\section*{Problem}

An etched metal face fills the region $z<\xi(\mathbf r)$, with $\mathbf r=(x,y)$, and an electrolyte fills $z>\xi(\mathbf r)$. The plane $z=0$ is the mean height of the face. Find the double-layer capacitance per projected area, $C$, to second order in the height. Apply the result to the profile $\xi=h\cos kx$ and evaluate it for a model of an etched bismuth contact-metal face.

\textbf{Premises.}
\begin{itemize}
\item The metal surface is an equipotential at $V$, measured from the bulk electrolyte.
\item The electrolyte holds monovalent point ions, with number density $n_0$ of each sign in the bulk. Its permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform up to the metal.
\item The potential is small, $e|V|\ll k_BT$, so that $C$ is the capacitance at the potential of zero charge.
\item The profile is periodic with a cell of projected area $A$. It is a finite Fourier sum,
\begin{equation}
\xi(\mathbf r)=a\,\eta(\mathbf r),\qquad \eta(\mathbf r)=\sum_{\mathbf K}\eta_{\mathbf K}e^{i\mathbf K\cdot\mathbf r},\qquad \eta_{\mathbf 0}=0,\qquad \eta_{-\mathbf K}=\eta_{\mathbf K}^{*}.
\label{eq:profile}
\end{equation}
\end{itemize}
The number $a$ counts orders in the height, and $\xi_{\mathbf K}=a\eta_{\mathbf K}$. Angle brackets denote the average over the cell, so $\langle\eta\rangle=0$ and $\langle\eta^2\rangle=\sum_{\mathbf K}|\eta_{\mathbf K}|^2$.

\section*{Solution}

\subsection*{(a) Field equation and charge [3 marks]}

Boltzmann statistics give the charge density
\begin{equation}
\rho=en_0\left(e^{-e\phi/k_BT}-e^{e\phi/k_BT}\right).
\end{equation}
To first order in $e\phi/k_BT$ this is
\begin{equation}
\rho=-\frac{2e^2n_0}{k_BT}\,\phi=-\varepsilon\kappa^2\phi,\qquad \kappa^2=\frac{2e^2n_0}{\varepsilon k_BT}.
\label{eq:kappa}
\end{equation}
The Debye length is $1/\kappa$. Poisson's equation $\nabla^2\phi=-\rho/\varepsilon$ then becomes
\begin{equation}
\nabla^2\phi=\kappa^2\phi,\qquad \phi(\mathbf r,\xi(\mathbf r))=V,\qquad \phi\to0\ \text{ as } z\to\infty.
\label{eq:bvp}
\end{equation}

The field vanishes inside the metal and far out in the electrolyte, and the fluxes through opposite side walls of the cell cancel. By Gauss's law the charge on the metal is therefore opposite to the charge in the electrolyte. Division by $A$ and $V$ gives
\begin{equation}
C=\varepsilon\kappa^2 J,\qquad J=\left\langle\int_{\xi(\mathbf r)}^{\infty}\frac{\phi}{V}\,dz\right\rangle .
\label{eq:charge}
\end{equation}
Thus $C$ follows from a volume integral of the potential, and no surface normal is needed.

\subsection*{(b) Potential to second order [5 marks]}

Construct the trial function
\begin{equation}
F=f_0(z)+a f_1(\mathbf r,z)+a^2f_2(\mathbf r,z),
\label{eq:trial}
\end{equation}
in which each $f_n$ satisfies $\nabla^2f_n=\kappa^2f_n$ and decays as $z\to\infty$. A lateral Fourier component $e^{i\mathbf K\cdot\mathbf r}g(z)$ requires $g''=(\kappa^2+K^2)g$. Its decaying solution is
\begin{equation}
g(z)=g(0)\,e^{-q_Kz},\qquad q_K=\sqrt{\kappa^2+K^2},\qquad q_0=\kappa .
\label{eq:decay}
\end{equation}

The function $F$ must equal 1 on $z=a\eta$ through order $a^2$. Taylor expansion about $z=0$ gives one condition for each order:
\begin{equation}
\begin{aligned}
f_0(0)&=1,\\
f_1(\mathbf r,0)+\eta f_0'(0)&=0,\\
f_2(\mathbf r,0)+\eta\,\partial_zf_1(\mathbf r,0)+\tfrac12\eta^2f_0''(0)&=0.
\end{aligned}
\label{eq:orders}
\end{equation}

\emph{Order 0.} The flat-face solution is $f_0=e^{-\kappa z}$, so $f_0'(0)=-\kappa$ and $f_0''(0)=\kappa^2$.

\emph{Order 1.} The second condition gives $f_1(\mathbf r,0)=\kappa\eta$. With \eqref{eq:decay},
\begin{equation}
f_1=\kappa\sum_{\mathbf K}\eta_{\mathbf K}e^{i\mathbf K\cdot\mathbf r-q_Kz},\qquad
\partial_zf_1(\mathbf r,0)=-\kappa\sum_{\mathbf K}q_K\eta_{\mathbf K}e^{i\mathbf K\cdot\mathbf r}.
\label{eq:first}
\end{equation}

\emph{Order 2.} The third condition gives
\begin{equation}
f_2(\mathbf r,0)=\kappa\,\eta\sum_{\mathbf K}q_K\eta_{\mathbf K}e^{i\mathbf K\cdot\mathbf r}-\tfrac12\kappa^2\eta^2 .
\label{eq:second}
\end{equation}
In the average of the first term, a pair $\mathbf K,\mathbf K'$ contributes if $\mathbf K'=-\mathbf K$, and the contribution is $q_K\eta_{-\mathbf K}\eta_{\mathbf K}=q_K|\eta_{\mathbf K}|^2$. Hence
\begin{equation}
\langle f_2(\mathbf r,0)\rangle=\kappa\sum_{\mathbf K}\left(q_K-\tfrac12\kappa\right)|\eta_{\mathbf K}|^2 .
\label{eq:avgf2}
\end{equation}
The lateral average selects the component with zero wave vector, which decays as $e^{-\kappa z}$. Therefore $\langle f_2\rangle(z)=\langle f_2(\mathbf r,0)\rangle e^{-\kappa z}$. Since $\eta_{\mathbf0}=0$, also $\langle f_1\rangle(z)=0$.

\subsection*{(c) The remainder is of third order [3 marks]}

Each $f_n$ is a finite sum of exponentials. It is thus defined on both sides of $z=0$, and it satisfies the field equation at every point of the electrolyte. The difference $u=\phi/V-F$ satisfies the same equation and decays as $z\to\infty$. On the metal surface, Taylor's theorem and \eqref{eq:orders} give $|u|\le M|a|^3$, where $M$ is independent of $a$ for sufficiently small $a$.

Let $b=\max|\xi|$ and define the comparison function
\begin{equation}
w=M|a|^3e^{-\kappa(z-b)} .
\end{equation}
It satisfies $\nabla^2w=\kappa^2w$. On the surface $z\le b$, so $w\ge M|a|^3\ge|u|$ there. Consider $g=w\pm u$, which is nonnegative on the surface and tends to zero far away. If $g$ were negative anywhere, periodicity and decay would give it a negative minimum inside the electrolyte. At that point $\nabla^2g\ge0$, whereas $\kappa^2g<0$, which contradicts $\nabla^2g=\kappa^2g$. Hence $|u|\le w$ throughout the electrolyte, and
\begin{equation}
\left\langle\int_\xi^\infty|u|\,dz\right\rangle\le\int_{-b}^{\infty}w\,dz=\frac{M|a|^3}{\kappa}\,e^{2\kappa b}.
\label{eq:bound}
\end{equation}
Replacing $\phi/V$ by $F$ in \eqref{eq:charge} thus changes $J$ by $O(a^3)$ at fixed $\kappa$ and fixed $\eta$.

\subsection*{(d) Capacitance [4 marks]}

Split the integral at the mean plane:
\begin{equation}
J=\left\langle\int_0^\infty F\,dz\right\rangle-\left\langle\int_0^{a\eta}F\,dz\right\rangle+O(a^3).
\label{eq:split}
\end{equation}
The averages from part (b) give the first term,
\begin{equation}
\left\langle\int_0^\infty F\,dz\right\rangle=\frac1\kappa+a^2\sum_{\mathbf K}\left(q_K-\tfrac12\kappa\right)|\eta_{\mathbf K}|^2 .
\label{eq:J1}
\end{equation}
In the second term, the contributions through order $a^2$ are
\begin{equation}
\int_0^{a\eta}f_0\,dz=a\eta-\tfrac12\kappa a^2\eta^2+O(a^3),\qquad
a\int_0^{a\eta}f_1\,dz=\kappa a^2\eta^2+O(a^3).
\end{equation}
The function $a^2f_2$, integrated over a height of order $a$, contributes at order $a^3$. Since $\langle\eta\rangle=0$,
\begin{equation}
\left\langle\int_0^{a\eta}F\,dz\right\rangle=\tfrac12\kappa a^2\sum_{\mathbf K}|\eta_{\mathbf K}|^2+O(a^3).
\label{eq:J2}
\end{equation}
Subtraction of \eqref{eq:J2} from \eqref{eq:J1} yields
\begin{equation}
J=\frac1\kappa+\sum_{\mathbf K}(q_K-\kappa)|\xi_{\mathbf K}|^2+O(a^3).
\end{equation}
Multiplication by $\varepsilon\kappa^2$ gives the capacitance through second order,
\begin{equation}
C=\varepsilon_r\varepsilon_0\kappa\,R(\kappa),\qquad
R(\kappa)=1+\kappa\sum_{\mathbf K}|\xi_{\mathbf K}|^2\left(\sqrt{\kappa^2+K^2}-\kappa\right).
\label{eq:Rsum}
\end{equation}
The factor $R$ is the roughness function. For a flat face $R=1$, and $C$ reduces to $\varepsilon_r\varepsilon_0\kappa$.

\subsection*{(e) Continuous height spectrum [2 marks]}

Define $S(\mathbf K)=A|\xi_{\mathbf K}|^2$, averaged over realisations if the profile is random. Let the cell grow while $S$ tends to a continuous function that vanishes beyond some cutoff wave number. Each allowed wave vector occupies an area $(2\pi)^2/A$ in the $\mathbf K$ plane, so the second-order sum becomes a Riemann integral:
\begin{equation}
\sum_{\mathbf K}|\xi_{\mathbf K}|^2(\cdots)=\frac1A\sum_{\mathbf K}S(\mathbf K)(\cdots)\longrightarrow\int\frac{d^2K}{(2\pi)^2}\,S(\mathbf K)(\cdots).
\end{equation}
The second-order roughness function is then
\begin{equation}
R(\kappa)=1+\kappa\int\frac{d^2K}{(2\pi)^2}\,S(\mathbf K)\left[\sqrt{\kappa^2+K^2}-\kappa\right],\qquad
\int\frac{d^2K}{(2\pi)^2}\,S(\mathbf K)=\langle\xi^2\rangle .
\label{eq:Rspec}
\end{equation}
The second relation fixes the normalisation of $S$.

\subsection*{(f) Cosine profile and limits [4 marks]}

For $\xi=h\cos kx$ the two nonzero amplitudes are $h/2$, at wave vectors $\pm k\hat{\mathbf x}$. The sum of their squares is $h^2/2$, so \eqref{eq:Rsum} gives
\begin{equation}
R(\kappa)=1+\frac{h^2}{2}\,\kappa\left(\sqrt{\kappa^2+k^2}-\kappa\right).
\label{eq:Rcos}
\end{equation}
Multiplying and dividing by the conjugate sum turns this into
\begin{equation}
R(\kappa)-1=\frac{h^2k^2}{2}\;\frac{1}{1+\sqrt{1+k^2/\kappa^2}} .
\label{eq:mono}
\end{equation}
The last fraction increases with $\kappa$, from 0 as $\kappa\to0$ to $1/2$ as $\kappa\to\infty$. Hence $R$ rises monotonically between
\begin{equation}
R(0)=1\qquad\text{and}\qquad R(\infty)=1+\frac{h^2k^2}{4}.
\label{eq:limits}
\end{equation}
These are limits of the second-order function \eqref{eq:Rcos}: the expansion in height is made first, at fixed $\kappa$.

The upper limit has a geometric meaning. The ratio of true to projected area is
\begin{equation}
\left\langle\sqrt{1+|\nabla\xi|^2}\right\rangle=1+\tfrac12\langle h^2k^2\sin^2kx\rangle+O(h^4)=1+\frac{h^2k^2}{4}+O(h^4).
\label{eq:area}
\end{equation}
It agrees with $R(\infty)$ through second order. When the Debye length is short compared with the period, the double layer follows the profile and the capacitance counts the true area. When the Debye length is long, the second-order correction disappears and the capacitance counts the projected area.

The midpoint of the rise follows from \eqref{eq:mono}. Half of the limiting excess requires
\begin{equation}
\frac{1}{1+\sqrt{1+k^2/\kappa^2}}=\frac14
\quad\Longrightarrow\quad \frac{k^2}{\kappa^2}=8
\quad\Longrightarrow\quad \kappa_{1/2}=\frac{k}{\sqrt8}.
\label{eq:half}
\end{equation}
The amplitude $h$ cancels, so the lateral period alone sets the Debye length at the midpoint. For molar concentration $c$ of the salt, $n_0=N_Ac$. Inserting \eqref{eq:half} into \eqref{eq:kappa} gives the corresponding concentration
\begin{equation}
c_{1/2}=\frac{\varepsilon_r\varepsilon_0k_BT\,k^2}{16N_Ae^2}.
\label{eq:chalf}
\end{equation}

\subsection*{(g) Numerical illustration: model etched bismuth face [4 marks]}

The etched face is modelled as parallel grooves $\xi=h\cos kx$ on an equipotential metal. The assumed amplitude is $h=$ 0.5 nm and the assumed period is $2\pi/k=$ 10 nm. The electrolyte has an assumed relative permittivity $\varepsilon_r=$ 78 and a temperature of 298 K. Three concentrations are prescribed: 1, 10 and 100 mol\,m$^{-3}$. The results are those of this model, not measured properties of bismuth.

The wave number is $k=$ 0.628 nm$^{-1}$, so $hk=$ 0.314. At the highest concentration $\kappa h=$ 0.522. Both expansion parameters are below one. Equation \eqref{eq:limits} gives the upper limit $R(\infty)=$ 1.0247.

For each concentration, $\kappa$ follows from \eqref{eq:kappa}, $R$ from \eqref{eq:Rcos}, and $C$ from \eqref{eq:Rsum}. The last column is the fraction of the limiting excess, $[R-1]/[R(\infty)-1]$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$c$ & $1/\kappa$ & $\varepsilon_r\varepsilon_0\kappa$ & $R$ & $C$ & fraction \\
(mol\,m$^{-3}$) & (nm) & (F\,m$^{-2}$) & & (F\,m$^{-2}$) & \\
\hline
1 & 9.59 & 0.07204 & 1.0069 & 0.07254 & 0.281 \\
10 & 3.03 & 0.2278 & 1.0157 & 0.2314 & 0.635 \\
100 & 0.959 & 0.7204 & 1.0228 & 0.7368 & 0.923 \\
\hline
\end{tabular}
\end{center}

Equation \eqref{eq:chalf} places the midpoint at $c_{1/2}=$ 4.54 mol\,m$^{-3}$, where the Debye length is 4.50 nm. This concentration lies between the first two rows, in agreement with the fractions in the table.

The roughness function rises gradually over several decades of concentration, from near the projected-area limit towards the true-area limit, and it is halfway between them at $c_{1/2}$. The plot shows $R$ from \eqref{eq:Rcos} against the salt concentration $c$, with the amplitude $h=$ 0.5 nm, the period $2\pi/k=$ 10 nm, $\varepsilon_r=$ 78 and the temperature of 298 K held fixed.

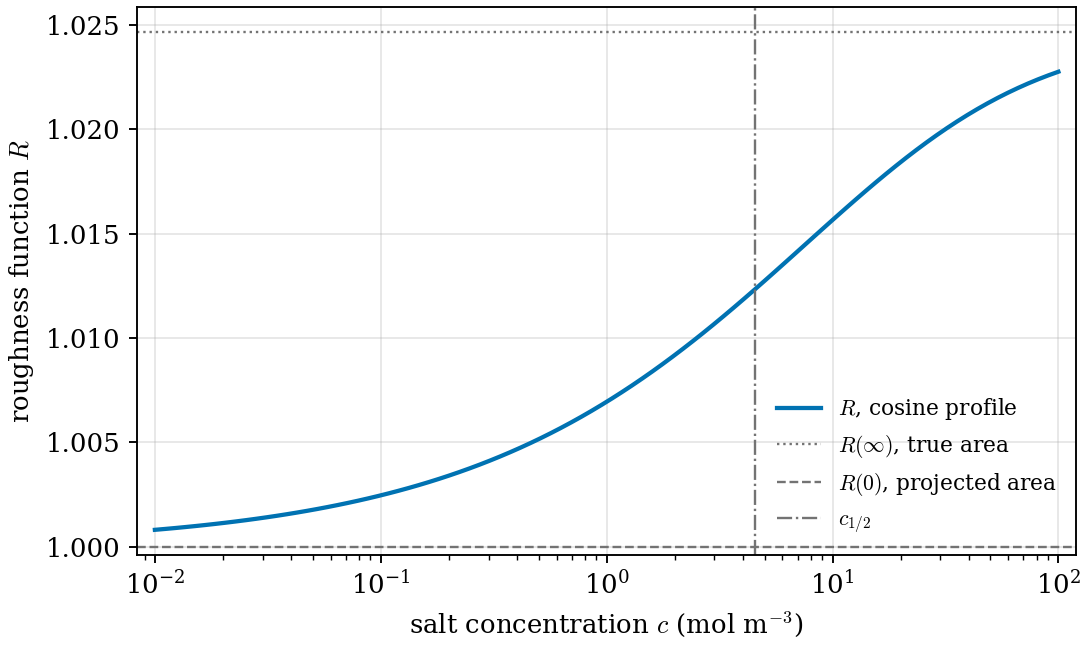

At the lowest concentration, replacing $R$ by the second-order area ratio $R(\infty)$ would overestimate the model capacitance by 1.76\,\%. At the highest concentration the same replacement would overestimate it by 0.186\,\%. The roughness correction of one and the same face thus depends on the electrolyte through the product of its Debye length and the groove wave number.